# The Araki–Sucher distribution for a hydrogenic $1s^2$ pair and the emergence of $\ln(Z\alpha)$

Quantum electrodynamics adds to the interaction of two bound electrons a contact term, whose coefficient contains $\ln\alpha$, and a regularised $1/r^3$ term, the Araki–Sucher term. Neither operator contains the nuclear charge $Z$. We evaluate both for two electrons in a hydrogenic $1s$ orbital and show that in their sum $\ln\alpha$ is replaced by $\ln(Z\alpha)$. At each stop marked **Predict**, write down your answer before reading on.

## 1. Conventions and premises

We use Hartree atomic units. With $m$ the electron mass and $\alpha$ the fine-structure constant, lengths are measured in Bohr radii $a_0$, momenta in $\hbar/a_0=\alpha mc$, and energies in $E_h=\alpha^2mc^2$. A length or momentum under a logarithm is the pure number obtained in these units. The symbol $\delta(\mathbf r)$ is the three-dimensional delta function, $\theta$ is the unit step, and $\gamma$ is Euler's constant, which satisfies

$$\int_0^\infty e^{-x}\ln x\,dx=-\gamma. \tag{1}$$

**Premise 1: the expansion.** The nucleus is a fixed point charge $Z$. The electrons have nonrelativistic wave functions, $\alpha$ and $Z\alpha$ are treated as small parameters, and the QED correction is the first-order expectation value of an effective operator.

**Premise 2: the operator.** We take as given the electron–electron operator of order $\alpha^3E_h$ found by Araki and Sucher. For a pair with separation $\mathbf r=\mathbf r_1-\mathbf r_2$ it is

$$V=\alpha^3\left[\left(\frac{14}{3}\ln\alpha+\frac{164}{15}\right)\delta(\mathbf r)-\frac{7}{6\pi}\,P\!\left(\frac1{r^3}\right)\right]. \tag{2}$$

The spin dependence of the contact term has been evaluated for a singlet, the spin state that antisymmetry imposes on two electrons at the same point. The electron–nucleus contact term and the Bethe-logarithm term are separate contributions of the same order in $\alpha$ and are not part of $V$.

**Premise 3: the distribution.** The Araki–Sucher distribution is defined by

$$P\!\left(\frac1{r^3}\right)=\lim_{a\to0^+}\left[\frac{\theta(r-a)}{r^3}+4\pi(\gamma+\ln a)\,\delta(\mathbf r)\right], \tag{3}$$

where the limit is taken after integration over $\mathbf r$. We abbreviate its expectation value as $\langle P\rangle$, and that of $\delta(\mathbf r)$ as $\langle\delta\rangle$.

**Premise 4: the state.** The electron repulsion is left out of the wave function, so the electrons occupy hydrogenic orbitals of the full charge $Z$. The $1s$ orbital and its density are

$$\phi(r)=\sqrt{\frac{Z^3}{\pi}}\,e^{-Zr},\qquad \rho(r)=\phi(r)^2=\frac{Z^3}{\pi}\,e^{-2Zr}. \tag{4}$$

A lithium-like ion is described by the Slater determinant of $1s{\uparrow}$, $1s{\downarrow}$ and $2s{\uparrow}$.

## 2. Isolating the K-shell pair

> **Predict.** The determinant contains three electron pairs. Which of them have an exchange integral, and does the $2s$ electron change the contribution of the two $1s$ electrons?

The operator $V$ does not act on spin. By the Slater–Condon rules, each pair of occupied spin orbitals contributes a direct integral, and an exchange integral is subtracted when the two spins are parallel. For real orbitals $u$ and $v$ these integrals are

$$J_{u,v}=\iint u(r_1)^2\,V\,v(r_2)^2\,d^3r_1\,d^3r_2,$$

$$X_{u,v}=\iint u(r_1)v(r_1)\,V\,u(r_2)v(r_2)\,d^3r_1\,d^3r_2 .$$

The pair $1s{\uparrow},2s{\uparrow}$ has parallel spins, and the other two pairs have opposite spins. Therefore

$$\Big\langle\sum_{i<j}V_{ij}\Big\rangle=J_{1s,1s}+2J_{1s,2s}-X_{1s,2s}. \tag{5}$$

We define the K-shell contribution as $E_K=J_{1s,1s}$. It contains no $2s$ orbital, and it equals the expectation value of $V$ in the two-electron singlet with spatial function $\phi(r_1)\phi(r_2)$.

Since $V$ is a function of the separation, we change variables to $\mathbf s=\mathbf r_2$ and $\mathbf r=\mathbf r_1-\mathbf r_2$, a transformation with unit Jacobian. For any function or distribution $f$ of the separation,

$$\langle f\rangle=\int f(\mathbf r)\,n(r)\,d^3r,\qquad n(r)=\int\rho(s)\,\rho(|\mathbf s+\mathbf r|)\,d^3s. \tag{6}$$

The pair density $n$ is the probability density of the vector $\mathbf r$. It is spherically symmetric because $\rho$ is. With $d^3r=4\pi r^2dr$, the two expectation values that we need become

$$\langle\delta\rangle=n(0),\qquad \langle P\rangle=4\pi\lim_{a\to0^+}\left[\int_a^\infty\frac{n(r)}{r}\,dr+n(0)(\gamma+\ln a)\right]. \tag{7}$$

## 3. Why the limit exists

> **Predict.** If $n(0)\ne0$, the integral in (7) diverges as $a\to0$. How does it diverge, and what must be assumed about $n$ for the second term to cancel the divergence?

Assume that $n$ has a bounded derivative and that $n$ and $n'$ decay at least exponentially at large $r$. Section 4 will confirm this for the $1s^2$ pair. Integration by parts, with $dr/r=d(\ln r)$, gives

$$\int_a^\infty\frac{n(r)}{r}\,dr=-n(a)\ln a-\int_a^\infty n'(r)\ln r\,dr. \tag{8}$$

The last integral converges as $a\to0$, because $\ln r$ is integrable at the origin and $n'$ is bounded. The divergence is thus logarithmic and sits in the term $-n(a)\ln a$.

Adding the second term of (7) turns it into $[n(0)-n(a)]\ln a$. If $|n'|\le C$, the magnitude of this product is at most $Ca|\ln a|$, which tends to zero. The limit therefore exists and equals

$$\langle P\rangle=4\pi\left[\gamma\,n(0)-\int_0^\infty n'(r)\ln r\,dr\right]. \tag{9}$$

The cutoff has disappeared, and a logarithm of the separation remains. Thus $\langle P\rangle$ depends on the distance over which $n$ falls off as well as on its value at contact.

## 4. The pair density of $1s^2$

> **Predict.** The integrand of (6) contains $e^{-2Z(s+s')}$, where $s'=|\mathbf s+\mathbf r|$. Which coordinates make this exponential a function of a single variable? What power of $Z$ do you expect in $n(0)$?

Let $\vartheta$ be the angle between $\mathbf s$ and $\mathbf r$. The law of cosines reads $s'^2=s^2+r^2+2sr\cos\vartheta$, so at fixed $s$ and $r$ we have $s'\,ds'=sr\,d(\cos\vartheta)$. After integration over the azimuth the volume element is

$$d^3s=2\pi s^2\,ds\,d(\cos\vartheta)=\frac{2\pi}{r}\,s\,s'\,ds\,ds' .$$

Now introduce the prolate spheroidal coordinates

$$\xi=\frac{s+s'}{r},\qquad \eta=\frac{s-s'}{r}.$$

The triangle inequalities give $\xi\ge1$ and $-1\le\eta\le1$. Since $ss'=r^2(\xi^2-\eta^2)/4$ and $ds\,ds'=(r^2/2)\,d\xi\,d\eta$, the volume element becomes $(\pi r^3/4)(\xi^2-\eta^2)\,d\xi\,d\eta$. With the abbreviation $x=2Zr$, equations (4) and (6) give

$$n(r)=\frac{Z^6}{\pi^2}\,\frac{\pi r^3}{4}\int_1^\infty d\xi\,e^{-x\xi}\int_{-1}^{1}(\xi^2-\eta^2)\,d\eta. \tag{10}$$

The inner integral is $2\xi^2-2/3$. For the outer one we need

$$\int_1^\infty e^{-x\xi}d\xi=\frac{e^{-x}}{x},\qquad \int_1^\infty\xi^2e^{-x\xi}d\xi=e^{-x}\left(\frac1x+\frac2{x^2}+\frac2{x^3}\right),$$

where the second formula follows from the first by differentiating twice with respect to $x$. The double integral in (10) is then

$$e^{-x}\left(\frac{4}{3x}+\frac4{x^2}+\frac4{x^3}\right)=\frac{4e^{-x}}{x^3}\left(1+x+\frac{x^2}{3}\right).$$

Using $r^3/x^3=1/(8Z^3)$, we obtain

$$n(r)=\frac{Z^3}{8\pi}\,g(2Zr),\qquad g(x)=e^{-x}\left(1+x+\frac{x^2}{3}\right). \tag{11}$$

The derivative $g'(x)=-\tfrac13x(1+x)e^{-x}$ is bounded, and both $g$ and $g'$ decay exponentially. The conditions of Section 3 are met.

The normalisation follows from $\int_0^\infty x^ke^{-x}dx=k!$:

$$\int n\,d^3r=\frac1{16}\int_0^\infty x^2g(x)\,dx=\frac1{16}\left(2!+3!+\frac{4!}{3}\right)=1 .$$

Since $g(0)=1$, the contact expectation value is

$$\boxed{\langle\delta\rangle=\frac{Z^3}{8\pi}} \tag{12}$$

The factor $Z^3$ is the inverse volume of an orbital of radius $1/Z$. Setting $\mathbf r=0$ directly in (6) gives the same value:

$$\int\rho^2\,d^3s=\frac{Z^6}{\pi^2}\,4\pi\,\frac{2}{(4Z)^3}=\frac{Z^3}{8\pi}.$$

## 5. The expectation value of the distribution

> **Predict.** The function $g$ has three terms. Which of them produces the logarithm when inserted in (7)? Will $\gamma$ survive? Must $\langle P\rangle$ be positive, as $1/r^3$ is?

Substitute $x=2Zr$ in the integral of (7). The measure $dr/r=dx/x$ is unchanged, and the lower limit becomes $b=2Za$:

$$\int_a^\infty\frac{n(r)}{r}\,dr=\frac{Z^3}{8\pi}\left[\int_b^\infty\frac{e^{-x}}{x}\,dx+\int_b^\infty e^{-x}\left(1+\frac x3\right)dx\right].$$

Apart from the prefactor, $Z$ now enters through the lower limit. The second integral, which comes from the terms $x$ and $x^2/3$ of $g$, is elementary and has a finite limit:

$$\int_b^\infty e^{-x}\left(1+\frac x3\right)dx=\frac{4+b}{3}\,e^{-b}\;\longrightarrow\;\frac43 .$$

The first integral comes from the constant term of $g$ and carries the divergence. Integrating by parts,

$$\int_b^\infty\frac{e^{-x}}{x}\,dx=-e^{-b}\ln b+\int_b^\infty e^{-x}\ln x\,dx .$$

As $b\to0$, the product $(1-e^{-b})\ln b$ vanishes, and the last integral tends to $-\gamma$ by (1). Writing $o(1)$ for terms that vanish with $a$, we have

$$\int_a^\infty\frac{n(r)}{r}\,dr=\frac{Z^3}{8\pi}\left[-\ln(2Za)-\gamma+\frac43+o(1)\right]. \tag{13}$$

The second term of (7) adds $\gamma+\ln a$ inside this bracket. Euler's constant cancels, and $-\ln(2Za)+\ln a=-\ln 2Z$. Multiplication by $4\pi$ gives

$$\boxed{\langle P\rangle=\frac{Z^3}{2}\left(\frac43-\ln 2Z\right)=4\pi\,\langle\delta\rangle\left(\frac43-\ln 2Z\right)} \tag{14}$$

This value is negative when $Z$ exceeds $e^{4/3}/2$ = 1.90, and hence for every integer $Z\ge2$. There is no conflict with the positivity of $1/r^3$: the coefficient $\gamma+\ln a$ in (3) is negative for small $a$, so $\langle P\rangle$ is the limit of a difference of two positive quantities.

## 6. Assembling the energy

> **Predict.** Insert (14) in (2). What is the coefficient of $\ln Z$, with its sign, and how does it compare with the coefficient of $\ln\alpha$?

The numerical factors combine as $(7/6\pi)\times4\pi=14/3$. The minus sign in (2) reverses the sign of the bracket in (14), so

$$-\frac{7}{6\pi}\langle P\rangle=\frac{14}{3}\,\langle\delta\rangle\left(\ln Z+\ln2-\frac43\right). \tag{15}$$

The coefficient of $\ln Z$ is $+\tfrac{14}{3}\langle\delta\rangle$, the same as that of $\ln\alpha$ in the contact term. The two logarithms therefore merge:

$$E_K=\alpha^3\,\frac{Z^3}{8\pi}\left[\frac{14}{3}\ln(Z\alpha)+\frac{164}{15}+\frac{14}{3}\left(\ln2-\frac43\right)\right].$$

The rational terms add up to $\frac{164}{15}-\frac{56}{9}=\frac{212}{45}$. Absorbing $\ln 2$ into the logarithm and restoring the energy unit gives the result:

$$\boxed{E_K=\frac{(Z\alpha)^3}{8\pi}\left[\frac{14}{3}\ln(2Z\alpha)+\frac{212}{45}\right]E_h} \tag{16}$$

In units of $E_h$, the energy depends on $Z$ and $\alpha$ through their product. Since $E_h=\alpha^2mc^2$, it is of order $\alpha^2(Z\alpha)^3mc^2$, multiplied by a linear function of $\ln(Z\alpha)$.

Equation (16) holds under Premises 1 to 4. It is the first-order expectation value of the operator (2) for a fixed point nucleus and an uncorrelated, nonrelativistic $1s^2$ pair.

## 7. The logarithm follows from scaling

> **Predict.** Suppose that $g$ had a different shape, while the pair density still contracted in proportion to $1/Z$. Which would change: the coefficient of $\langle\delta\rangle\ln Z$, the constant beside it, or both?

Take any pair density $n_1$ that meets the conditions of Section 3, and form the family

$$n_Z(r)=Z^3\,n_1(Zr). \tag{17}$$

All members have the same normalisation, and $n_Z(0)=Z^3n_1(0)$. In (9) substitute $y=Zr$, so that $\ln r=\ln y-\ln Z$:

$$-\int_0^\infty n_Z'(r)\ln r\,dr=Z^3\left[-\int_0^\infty n_1'(y)\ln y\,dy+\ln Z\int_0^\infty n_1'(y)\,dy\right].$$

The last integral is $-n_1(0)$, because $n_1$ vanishes at infinity. It follows that

$$\langle P\rangle_Z=Z^3\left[\langle P\rangle_1-4\pi\,n_1(0)\ln Z\right]. \tag{18}$$

Under a change of scale the distribution thus acquires, besides the factor $Z^3$, a contact term proportional to $\ln Z$. Inserting (18) in (2) gives

$$\langle V\rangle_Z=(Z\alpha)^3\left\{n_1(0)\left[\frac{14}{3}\ln(Z\alpha)+\frac{164}{15}\right]-\frac{7}{6\pi}\langle P\rangle_1\right\}. \tag{19}$$

The shape of the density enters through the two numbers $n_1(0)$ and $\langle P\rangle_1$. A change of shape can alter the constant, but the coefficient of $\alpha^3\langle\delta\rangle\ln Z$ stays $14/3$. If $n_1(0)=0$, both $\ln\alpha$ and $\ln Z$ drop out. The values $n_1(0)=1/(8\pi)$ and $\langle P\rangle_1=\tfrac12(\tfrac43-\ln2)$ reproduce (16).

The integrals $J_{1s,2s}$ and $X_{1s,2s}$ in (5) also have the form (6), with each $\rho$ replaced by a product of two hydrogenic $s$ orbitals. Each orbital is $Z^{3/2}$ times a polynomial in $Zr$ times a decaying exponential in $Zr$. The resulting functions $n$ therefore meet the conditions of Section 3 and scale as in (17). Hence $\ln\alpha$ and $\ln Z$ combine into $\ln(Z\alpha)$ for the whole sum (5) as well.

> **Predict.** The argument of a logarithm can be read as a ratio of two lengths. Which two lengths have the ratio $Z\alpha$?

Insert (3) in (2) and collect the delta functions:

$$V=\alpha^3\lim_{a\to0^+}\left\{\left[\frac{14}{3}\left(\ln\frac{\alpha}{a}-\gamma\right)+\frac{164}{15}\right]\delta(\mathbf r)-\frac{7}{6\pi}\frac{\theta(r-a)}{r^3}\right\}. \tag{20}$$

The reduced Compton wavelength of the electron is $\hbar/mc=\alpha a_0$, which equals $\alpha$ in atomic units. So $\alpha/a$ is the ratio of this wavelength to the cutoff, and the Bohr radius has cancelled from the logarithm.

By (13), the part $r>a$ supplies the logarithm of the ratio of the orbital radius $1/Z$ to the cutoff, with the opposite sign. In units of $\tfrac{14}{3}\alpha^3\langle\delta\rangle$ the two logarithms add up to

$$\ln\frac{\alpha}{a}-\ln\frac{1/Z}{a}=\ln\frac{\alpha}{1/Z}=\ln(Z\alpha).$$

Thus $Z\alpha$ is the reduced Compton wavelength divided by the orbital radius. The separate terms $\ln\alpha$ and $\ln Z$ arise when each of these lengths is compared with $a_0$.

## 8. A second derivation in momentum space

> **Predict.** The Fourier transform of $\delta(\mathbf r)$ is a constant. In view of the scaling law (18), how should the transform of $P(1/r^3)$ depend on the momentum transfer $q$?

We define $\tilde f(q)=\int e^{-i\mathbf q\cdot\mathbf r}f\,d^3r$. For a spherically symmetric function this is

$$\tilde f(q)=4\pi\int_0^\infty r^2f(r)\,\frac{\sin qr}{qr}\,dr .$$

For the cut-off function in (3), put $y=qr$ and $\epsilon=qa$, and integrate by parts:

$$4\pi\int_\epsilon^\infty\frac{\sin y}{y^2}\,dy=4\pi\left[\frac{\sin\epsilon}{\epsilon}-\operatorname{Ci}(\epsilon)\right].$$

Here $\operatorname{Ci}(\epsilon)=-\int_\epsilon^\infty(\cos y/y)\,dy$ is the cosine integral, with the expansion $\gamma+\ln\epsilon+O(\epsilon^2)$. The bracket is therefore $1-\gamma-\ln q-\ln a+o(1)$. The delta function in (3) adds $4\pi(\gamma+\ln a)$ to the transform, which leaves

$$\tilde P(q)=4\pi\,(1-\ln q). \tag{21}$$

Using $\frac{164}{15}-\frac{14}{3}=\frac{94}{15}$, the transform of the whole operator (2) is

$$\tilde V(q)=\alpha^3\left[\frac{14}{3}\ln(\alpha q)+\frac{94}{15}\right]. \tag{22}$$

The product $\alpha q$ is the momentum transfer in units of $mc$.

Next we need the transform of the pair density. The integral $\int_0^\infty re^{-kr}\sin qr\,dr=2kq/(k^2+q^2)^2$, taken at $k=2Z$, gives

$$\tilde\rho(q)=\frac{1}{(1+t^2)^2},\qquad t=\frac{q}{2Z}.$$

Because $\rho$ is even, (6) is a convolution, and $\tilde n=\tilde\rho^{\,2}=(1+t^2)^{-4}$.

At finite $a$ we apply Parseval's theorem to the square-integrable function $\theta(r-a)/r^3$, and Fourier inversion to the contact term. For $a\le1$ their combined transform is bounded by a constant times $1+|\ln q|$, which is integrable against $q^2\tilde n$. Dominated convergence then allows the limit to be taken under the integral:

$$\langle\delta\rangle=\frac1{2\pi^2}\int_0^\infty q^2\,\tilde n\,dq,\qquad \langle P\rangle=\frac1{2\pi^2}\int_0^\infty q^2\,\tilde n\;4\pi(1-\ln q)\,dq. \tag{23}$$

> **Predict.** Equation (23) says that $\langle P\rangle=4\pi\langle\delta\rangle(1-\overline{\ln q})$, where the bar denotes a mean with weight $q^2\tilde n$. What must $\overline{\ln t}$ be for this to agree with (14)?

Both integrals follow from one function, which the substitution $w=t^2$ turns into Euler's beta integral. For $-3<p<5$,

$$M(p)=\int_0^\infty\frac{t^{2+p}}{(1+t^2)^4}\,dt=\frac1{12}\,\Gamma\!\left(\frac{3+p}{2}\right)\Gamma\!\left(\frac{5-p}{2}\right). \tag{24}$$

At $p=0$ we have $M(0)=\pi/32$. Hence $\langle\delta\rangle=(2Z)^3M(0)/(2\pi^2)=Z^3/(8\pi)$, in agreement with (12).

Differentiation with respect to $p$ brings down $\ln t$. With the digamma function $\psi=\Gamma'/\Gamma$ and its recurrence $\psi(z+1)=\psi(z)+1/z$,

$$\overline{\ln t}=\frac{M'(0)}{M(0)}=\frac12\left[\psi\!\left(\frac32\right)-\psi\!\left(\frac52\right)\right]=-\frac13 .$$

Therefore $1-\overline{\ln q}=\tfrac43-\ln2Z$, which is (14) again.

Define the geometric mean momentum transfer by $\bar q=\exp(\overline{\ln q})=2Ze^{-1/3}$. Since (22) is linear in $\ln q$, the energy is $E_K=\langle\delta\rangle\,\tilde V(\bar q)$. The constant beside $\frac{14}{3}\ln(2Z\alpha)$ is then $\frac{94}{15}-\frac{14}{9}=\frac{212}{45}$, as in (16). In this form $\ln(Z\alpha)$ appears because the mean momentum transfer of the pair is proportional to $Z\alpha\,mc$.

## 9. Numerical illustration: the K shell of Ca$^{17+}$

Lithium-like calcium has $Z$ = 20 and the configuration $1s^22s$. We evaluate its K-shell term $E_K$ in (5) under Premises 1 to 4. With $1/\alpha$ = 137.036, the expansion parameter is $Z\alpha$ = 0.1459.

> **Predict.** Does the Araki–Sucher term raise or lower the energy of this pair? Does it outweigh the contact term?

Equations (12) and (14) give $\langle\delta\rangle$ = 318.3 and $\langle P\rangle$ = −9422, both in units of $a_0^{-3}$. Since $\langle P\rangle$ is negative and enters (2) with a negative coefficient, the Araki–Sucher term raises the energy.

The bracket in (16) increases with $Z$ and vanishes where $\ln(2Z\alpha)=-\frac{3}{14}\cdot\frac{212}{45}$, that is, at $Z$ = 24.97. Calcium lies below this value, so the sum is negative.

The bracket in (16) changes sign through the competition of the two terms of (2), which are plotted with their sum against $Z$ at fixed $\alpha$, in units of $(Z\alpha)^3E_h/(8\pi)$. In these units the contact term stays at -12.03, while the Araki–Sucher term (15) rises with slope $\frac{14}{3}$ in $\ln Z$ and turns positive at $Z$ = 1.90. The sum is a parallel line that reaches zero at $Z$ = 24.97, so for calcium the two terms nearly cancel.

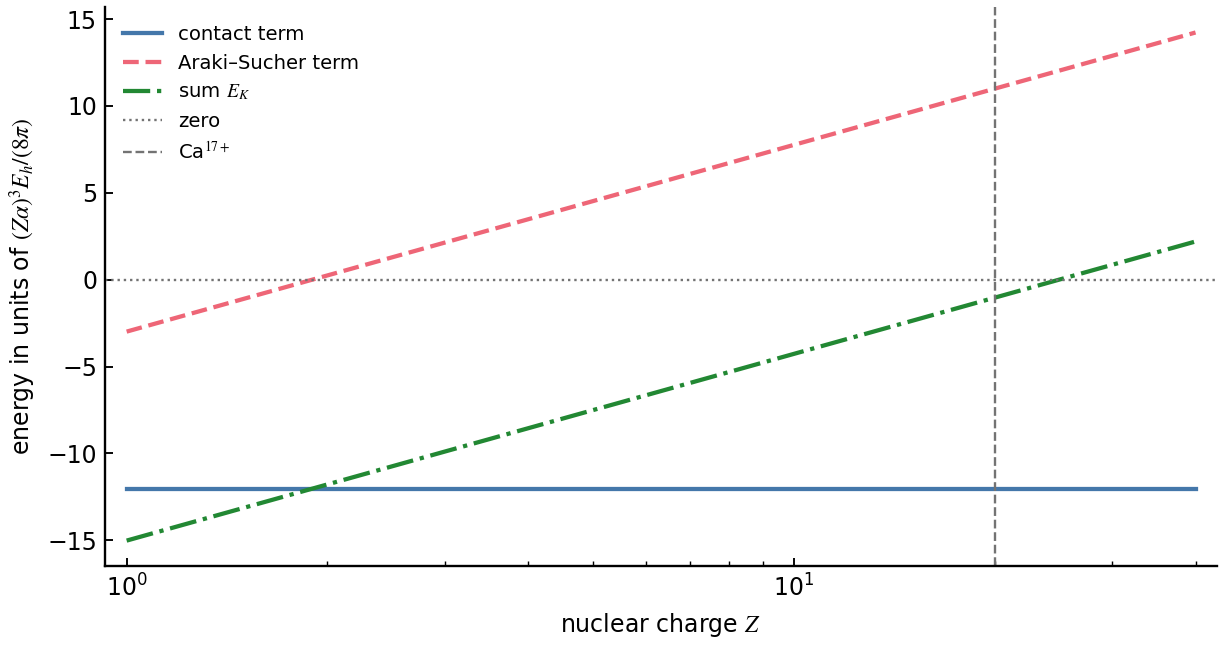

The common energy factor is $(Z\alpha)^3E_h/(8\pi)$ = 3.366 meV. The contact term of (2) and the Araki–Sucher term (15) contribute as follows.

| Origin | Term in the bracket | Value | Energy (meV) |
|---|---|---|---|
| Contact, logarithm | $\frac{14}{3}\ln\alpha$ | -22.96 | -77.28 |
| Contact, constant | $\frac{164}{15}$ | 10.93 | 36.80 |
| Araki–Sucher, logarithm | $\frac{14}{3}\ln Z$ | 13.98 | 47.06 |
| Araki–Sucher, constant | $\frac{14}{3}\left(\ln2-\frac43\right)$ | -2.99 | -10.06 |
| Sum | $\frac{14}{3}\ln(2Z\alpha)+\frac{212}{45}$ | -1.04 | -3.48 |

The first and third rows combine into the $\ln(Z\alpha)$ term, which is -30.23 meV. Replacing $\ln\alpha$ by $\ln(Z\alpha)$ thus multiplies the logarithmic contribution by 0.391.

The two contact rows add up to -40.48 meV and the two Araki–Sucher rows to 37.00 meV. Their sum has less than a tenth of the magnitude of the contact term. For the uncorrelated K-shell pair of Ca$^{17+}$, the operator (2) gives the energy shift

$E_K$ = **−3.48 meV**.